# Residual seed height in quasi-mono casting: does the mixing reach the front?

**The result under comment.** A silicon charge of total height $H$ stands on a bottom at $T_b$, and its top is held at $T_t$, with $T_b<T_m<T_t$. Steady one-dimensional conduction leaves the unmelted height

$$z_0=H\,\frac{k_s(T_m-T_b)}{k_s(T_m-T_b)+k_l(T_t-T_m)} .$$

Here $k_s$ is the conductivity of the solid. Melt mixing is represented by $k_l=mk_0$, where $k_0$ is the molecular conductivity of the melt and $m=5$. The height $y$ is counted upward from the bottom, and the heat flux $q$ is counted positive downward. The side walls are insulated, the front is flat, and $k_s$ and $k_0$ are constants.

**Comment 1, on "steady conduction": where the assumption enters.** A front at rest releases and absorbs no latent heat, so the same $q$ crosses solid and melt. In the solid,

$$q=\frac{k_s(T_m-T_b)}{z}.$$

In the melt, let $k(y)$ be the local effective conductivity, defined by $q=k(y)\,dT/dy$. Integration from the front to the top gives

$$T_t-T_m=q\int_z^H\frac{dy}{k(y)} .$$

The formula for $z_0$ follows if $k(y)=mk_0$ throughout the melt, for then the integral is $(H-z)/(mk_0)$. The assumption examined here is this uniformity: mixing is taken to be as strong at the edges of the melt as in its middle.

**Comment 2, on "effective conductivity": why uniformity fails at the edges.** Take the melt as incompressible with constant density $\rho$ and specific heat $c$, and let heat travel by molecular conduction and flow. Averaged over time and over a horizontal plane, the downward flux is

$$q=k_0\frac{d\bar T}{dy}-\rho c\,\langle wT\rangle ,$$

where $w$ is the upward velocity and $\bar T$ is the temperature used in Comment 1. Melt crosses neither the resting front nor a flat, fixed top surface. Hence $w=0$ at both, the second term vanishes there, and $k(z)=k(H)=k_0$. A value $mk_0$ with $m>1$ cannot hold right up to either boundary.

**Comment 3, on the melt's thickness: the correction as an added length.** Define

$$\ell=\int_z^H\left(\frac{mk_0}{k(y)}-1\right)dy .$$

The melt's thermal resistance per unit area is then $(H-z+\ell)/(mk_0)$. Non-uniform mixing acts like extra well-mixed melt of thickness $\ell$.

With $A=k_s(T_m-T_b)$ and $B=mk_0(T_t-T_m)$, equality of the fluxes reads

$$\frac{A}{z}=\frac{B}{H-z+\ell}.$$

Cross-multiplication gives $z(A+B)=A(H+\ell)$. For an $\ell$ that does not depend on $z$,

$$z=(H+\ell)\frac{A}{A+B},\qquad \frac{z-z_0}{z_0}=\frac{\ell}{H}.$$

The relative correction contains neither of the two temperature differences.

**Comment 4, on the length $\ell$: two unmixed layers.** Let a layer of thickness $\delta$ at the front and another of thickness $\delta$ at the top conduct with $k_0$, and let the melt between them conduct with $mk_0$. The integrand of $\ell$ is $m-1$ in the layers and zero elsewhere, so

$$\ell=2(m-1)\delta,\qquad z-z_0=2(m-1)\delta\,\frac{A}{A+B},$$

provided that $2\delta\le H-z$. The thickness to compare with $H$ is therefore $2(m-1)\delta$ and not $2\delta$.

**Comment 5, on the sign: why more seed survives.** Let the temperature profile follow a slowly moving front quasi-steadily. The net heat flux reaching the front is

$$F(z)=\frac{B}{H-z+\ell}-\frac{A}{z}.$$

It increases with $z$ and vanishes at the corrected height. A front descending from above has $F>0$ and goes on melting until it reaches that height. At $z_0$ the uniform formula balances $A/z_0$ against $B/(H-z_0)$. The added length lowers the melt's share, so $F(z_0)<0$ and a front placed there would freeze upward.

**Comment 6, on the size in the mixed silicon charge.** The model charge has $H=300$ mm, $T_m-T_b=50$ K and $T_t-T_m=40$ K. The assumed conductivities are $k_s=25$ W/(m K) and $k_0=50$ W/(m K), and the assumed layer thickness is $\delta=3$ mm. The results below belong to this model.

| Quantity | Value |
|---|---|
| Effective melt conductivity $mk_0$ | 250 W/(m K) |
| Seed height with uniform mixing, $z_0$ | 33.3 mm |
| Added length $\ell$ | 24 mm |
| Corrected seed height $z$ | 36 mm |
| Shift $z-z_0$ | 2.67 mm |
| Relative shift $\ell/H$ | 8 % |

The two layers fill 2.27 % of the melt depth but take $2q\delta/k_0=4.17$ K, which is 10.4 % of the temperature difference across the melt.

**Comment 7, on the sharp layer edge: a gradual profile.** Let $s$ be the distance to the nearer of the two melt boundaries, and let the mixing build up as

$$k(s)=k_0\left[m-(m-1)e^{-s/\delta}\right].$$

This equals $k_0$ at the boundary and tends to $mk_0$ away from it. With $u=s/\delta$, each half of the melt contributes

$$\delta\int_0^{(H-z)/2\delta}\frac{(m-1)e^{-u}}{m-(m-1)e^{-u}}\,du
=\delta\ln\left[m-(m-1)e^{-(H-z)/2\delta}\right],$$

because the numerator is the derivative of the denominator. For $\delta\ll H-z$ the exponential drops out and $\ell=2\delta\ln m$. The same $\delta$ now gives a shift of 1.07 mm, against 2.67 mm for sharp layers. The size of the correction thus depends on how $\delta$ is defined, while its form $\ell A/(A+B)$ does not.

**Comment 8, on the factor $m$: local value or whole-melt average?** The correction above takes $m$ as the value in the mixed interior. A factor $\bar m$ defined by the resistance of the whole melt, $(H-z)/(\bar mk_0)$, already contains the layers:

$$\bar m=m\,\frac{H-z}{H-z+\ell}.$$

With $k_l=\bar mk_0$ the original formula returns the corrected height, and adding $\ell$ again would count the layers twice. In the model with sharp layers, $\bar m=4.58$ where the interior has $m=5$. For fixed $m$ and $\ell$, $\bar m$ changes with the melt depth, so a value fitted at one seed height does not carry over unchanged to another.

**Comment 9, on strong mixing: the limit with sharp layers.** Let $m\to\infty$ with $\delta$ fixed. The uniform formula gives $z_0\to0$, a seed melted away completely. With sharp layers,

$$z=\frac{\left[H+2(m-1)\delta\right]k_s(T_m-T_b)}{k_s(T_m-T_b)+mk_0(T_t-T_m)}
\;\longrightarrow\;2\delta\,\frac{k_s(T_m-T_b)}{k_0(T_t-T_m)} .$$

The interior then has no thermal resistance, and the two layers alone limit the heat supply. For the model charge this limit is 3.75 mm.

$m$, the mixing factor of the interior, is varied for the model charge with $H=300$ mm, $\delta=3$ mm, $T_m-T_b=50$ K, $T_t-T_m=40$ K, $k_s=25$ W/(m K) and $k_0=50$ W/(m K), and the seed height is plotted for uniform mixing and for sharp unmixed layers. The two curves start together at $m=1$ and separate as mixing strengthens. The uniform result keeps falling, while the result with layers levels off towards the limit of 3.75 mm.

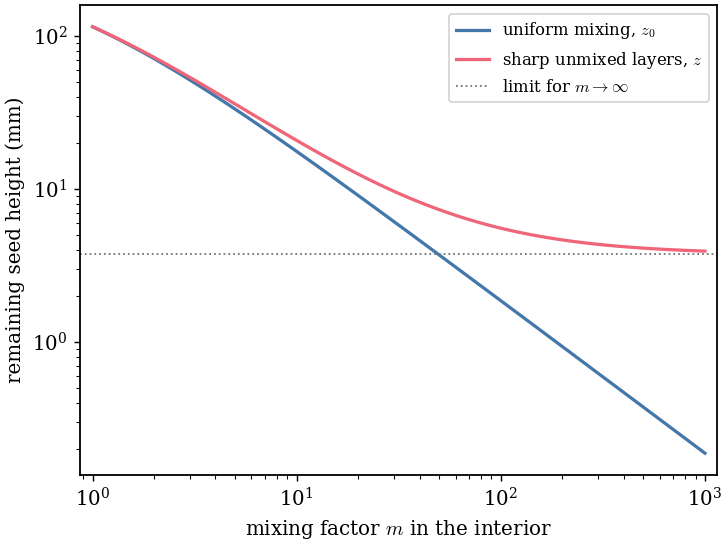

